Dear colleague,

If your actinometry calibration is held fixed while the electron temperature moves, the inferred density ratio moves too, even when the gas composition does not. The five problems below derive this drift and then apply it to your oxygen and argon lines.

Throughout, $T$ is the electron temperature multiplied by Boltzmann's constant, so it is an energy and can be quoted in eV. X is the species you want to follow, and argon is the admixed reference gas. The index $j$ stands for either of them.

## Problem 1: The rate coefficient

Electrons with a Maxwellian distribution excite atoms whose own motion is neglected. The excitation cross section of line $j$ is modelled by

$$\sigma_j(\varepsilon)=s_j\,\frac{(\varepsilon-E_j)^p}{\varepsilon}\quad(\varepsilon>E_j),\qquad \sigma_j=0\quad(\varepsilon\le E_j),$$

with threshold $E_j$, strength $s_j$ and shape exponent $p\ge 0$. Find the rate coefficient $k_j(T)$.

**Solution.** The normalised energy distribution is

$$f(\varepsilon)=\frac{2}{\sqrt\pi}\,T^{-3/2}\sqrt{\varepsilon}\,e^{-\varepsilon/T},$$

and the electron speed is $v=\sqrt{2\varepsilon/m_e}$. The rate coefficient is the average of $\sigma_j v$:

$$k_j=\int_0^\infty \sigma_j v f\,d\varepsilon=\sqrt{\frac{8}{\pi m_e}}\;T^{-3/2}\int_{E_j}^\infty \sigma_j(\varepsilon)\,\varepsilon\,e^{-\varepsilon/T}\,d\varepsilon .$$

Insert the model cross section and substitute $\varepsilon=E_j+Tu$. The integral becomes

$$s_j\,T^{p+1}e^{-E_j/T}\int_0^\infty u^p e^{-u}\,du=s_j\,\Gamma(p+1)\,T^{p+1}e^{-E_j/T}.$$

Therefore

$$k_j=A_j\,T^{q}\,e^{-E_j/T},\qquad q=p-\tfrac12,\qquad A_j=\sqrt{\frac{8}{\pi m_e}}\;s_j\,\Gamma(p+1).$$

Two lines with the same $p$ have the same power $q$, whatever their strengths and thresholds.

## Problem 2: Which electrons set the temperature response?

Show that, for a cross section whose rate integral converges and may be differentiated under the integral sign,

$$\frac{d\ln k}{d\ln T}=\frac{\langle\varepsilon\rangle}{T}-\frac32,$$

where $\langle\varepsilon\rangle$ is the mean energy, before the collision, of the electrons that cause excitation. Evaluate it for the model of Problem 1.

**Solution.** Write $k\propto T^{-3/2}J$ with $J=\int\sigma\,\varepsilon\,e^{-\varepsilon/T}d\varepsilon$. Since $T\,\partial_T e^{-\varepsilon/T}=(\varepsilon/T)\,e^{-\varepsilon/T}$,

$$\frac{d\ln J}{d\ln T}=\frac1T\,\frac{\int\sigma\,\varepsilon^2e^{-\varepsilon/T}d\varepsilon}{\int\sigma\,\varepsilon\,e^{-\varepsilon/T}d\varepsilon}=\frac{\langle\varepsilon\rangle}{T}.$$

The weight $\sigma\varepsilon e^{-\varepsilon/T}$ is proportional to the excitation rate per unit energy, so the quotient is the stated mean. The factor $T^{-3/2}$ contributes $-3/2$.

For the model cross section, the substitution $\varepsilon=E_j+Tu$ gives

$$\langle\varepsilon\rangle_j=E_j+T\,\frac{\Gamma(p+2)}{\Gamma(p+1)}=E_j+(p+1)T,$$

and hence

$$\frac{d\ln k_j}{d\ln T}=\frac{E_j}{T}+p-\frac12=\frac{E_j}{T}+q .$$

This agrees with direct differentiation of the result of Problem 1. The exciting electrons carry a mean excess $(p+1)T$ above threshold. For equal $p$ this excess is the same for both lines and cancels in their difference.

## Problem 3: The apparent density ratio

Assume that each line is produced by single electron impacts on ground-state atoms, that the fraction of excitations yielding a detected photon is independent of $T$, and that the plasma is uniform in the viewed volume. You calibrate at $T_0$ and keep the calibration factor afterwards. How does the apparent ratio depend on $T$?

**Solution.** With electron density $n_e$ and constant detection factors $g_j$, the line intensities are

$$I_j=g_j\,n_e\,n_j\,k_j(T).$$

The electron density cancels in $I_X/I_{Ar}$. Let $R=n_X/n_{Ar}$ be the true ratio and $R_{app}=C\,I_X/I_{Ar}$ the apparent one. Requiring $R_{app}=R$ at $T_0$ fixes

$$C=\frac{g_{Ar}\,k_{Ar}(T_0)}{g_X\,k_X(T_0)} .$$

At another temperature,

$$R_{app}=R\,D(T),\qquad D(T)=\frac{k_X(T)/k_{Ar}(T)}{k_X(T_0)/k_{Ar}(T_0)} .$$

For equal $q$, the prefactors $A_j$ and the powers of $T$ cancel:

$$D(T)=\exp\!\left[S_0\left(1-\frac{T_0}{T}\right)\right],\qquad S_0=\frac{E_X-E_{Ar}}{T_0}.$$

$D$ is the false factor by which you would multiply the true ratio without knowing it.

## Problem 4: The drift coefficient

Find the logarithmic drift of $R_{app}$ at constant true ratio. What changes if the two powers of $T$ differ? How far may $T$ rise before the apparent ratio has fallen by a fraction $\eta$, when $E_X<E_{Ar}$?

**Solution.** At constant $R$, the drift is the difference of the two responses found in Problem 2:

$$\boxed{\;\frac{d\ln R_{app}}{d\ln T}=\frac{E_X-E_{Ar}}{T}\;}$$

If $E_X<E_{Ar}$, the coefficient is negative. Heating the electrons then favours the argon line, and X appears to become scarcer. At $T=T_0$ the coefficient equals $S_0$.

With unequal powers $q_X$ and $q_{Ar}$, the same subtraction gives

$$\frac{d\ln R_{app}}{d\ln T}=q_X-q_{Ar}+\frac{E_X-E_{Ar}}{T},$$

so matched thresholds alone do not remove the drift in that case.

For a finite change with equal powers, set $T=T_0(1+\delta)$. Then

$$\ln D=\frac{S_0\,\delta}{1+\delta},$$

which reduces to $S_0\delta$ at first order. To find the permitted rise, set $D=1-\eta$ and solve for $T$:

$$\frac{T}{T_0}=\frac{1}{1-\ln(1-\eta)/S_0}.$$

For negative $S_0$ this requires $\ln(1-\eta)>S_0$, because $D$ approaches $e^{S_0}$ as $T\to\infty$.

## Problem 5: Oxygen and argon in your etcher

You monitor an oxygen plasma with O 844.6 nm and Ar 750.4 nm, calibrated at $T_0=$ 2 eV. For the model, take assumed thresholds of 10.99 eV for the oxygen line and 13.5 eV for the argon line, with equal powers of $T$.

1. Find the drift coefficient at $T_0$.
2. Find the apparent change when $T$ rises by 10 percent at constant composition.
3. Find the rise in $T$ that produces an apparent loss of 5 percent.
4. In an invented end-point record, the apparent O/Ar ratio is multiplied by 1.05 while $T$ falls from its calibration value to 1.9 eV. Did the true ratio rise?

**Solution.**

**1.** The threshold difference is $E_O-E_{Ar}=$ −2.51 eV. Division by $T_0$ gives

$S_0=$ **−1.255**.

Near the calibration point, a small fractional rise in electron temperature thus lowers the apparent O/Ar ratio by 1.255 times that fraction.

**2.** The first-order estimate $S_0\delta$ is −12.55 percent. The finite formula gives $D=$ 0.892, an apparent loss of 10.8 percent. No oxygen has disappeared; the calibration has become wrong.

**3.** With $\eta$ equal to 5 percent, the last formula of Problem 4 gives a temperature rise of 4.26 percent, to 2.09 eV. This is the model's temperature tolerance for that error in the downward direction.

**4.** Cooling acts in the opposite direction. At the lower temperature the false factor is $D=$ 1.07, which exceeds the recorded factor. The true ratio has therefore changed by the factor

$$\frac{R(T)}{R(T_0)}=\frac{1}{D(T)}\,\frac{R_{app}(T)}{R_{app}(T_0)},$$

which equals 0.983. The apparent ratio rose, but the true ratio fell by 1.71 percent. In this record, an end-point rule that waits for a rise in the O/Ar ratio would respond to the cooling of the electrons. Dividing your trace by $D(T)$ before applying the rule removes that false rise under the premises used here.

The plot below shows the false factor $D(T)$ and its first-order estimate $1+S_0\delta$ for calibration at 2 eV, with equal powers of $T$ and the assumed thresholds of 10.99 eV for oxygen and 13.5 eV for argon. The straight line touches the curve at $T_0$ and lies below it on both sides, so it overstates the apparent loss on heating and understates the apparent gain on cooling. The invented record at 1.9 eV lies above 1 but below the curve: the apparent ratio has risen by less than the cooling alone would produce.

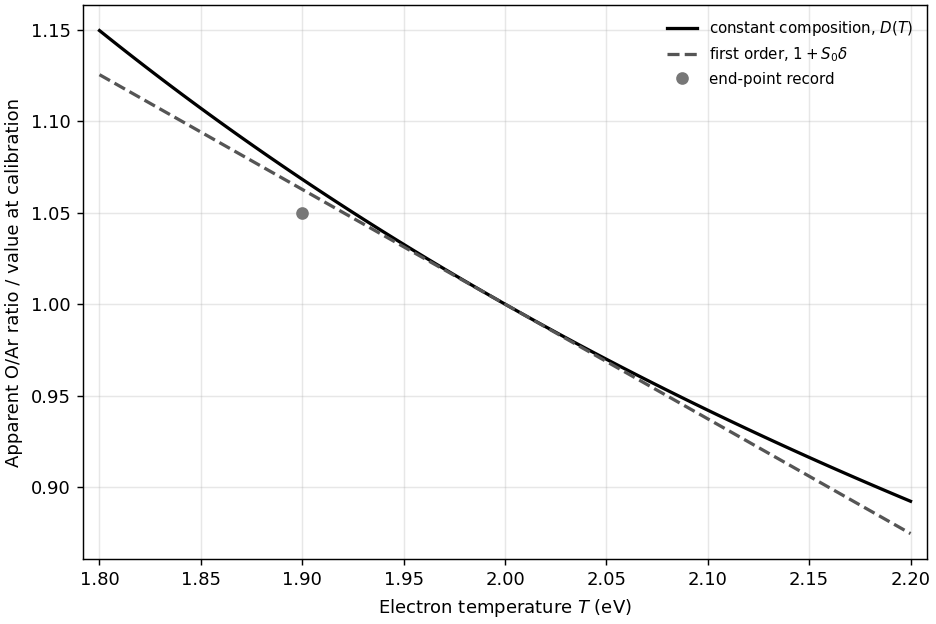

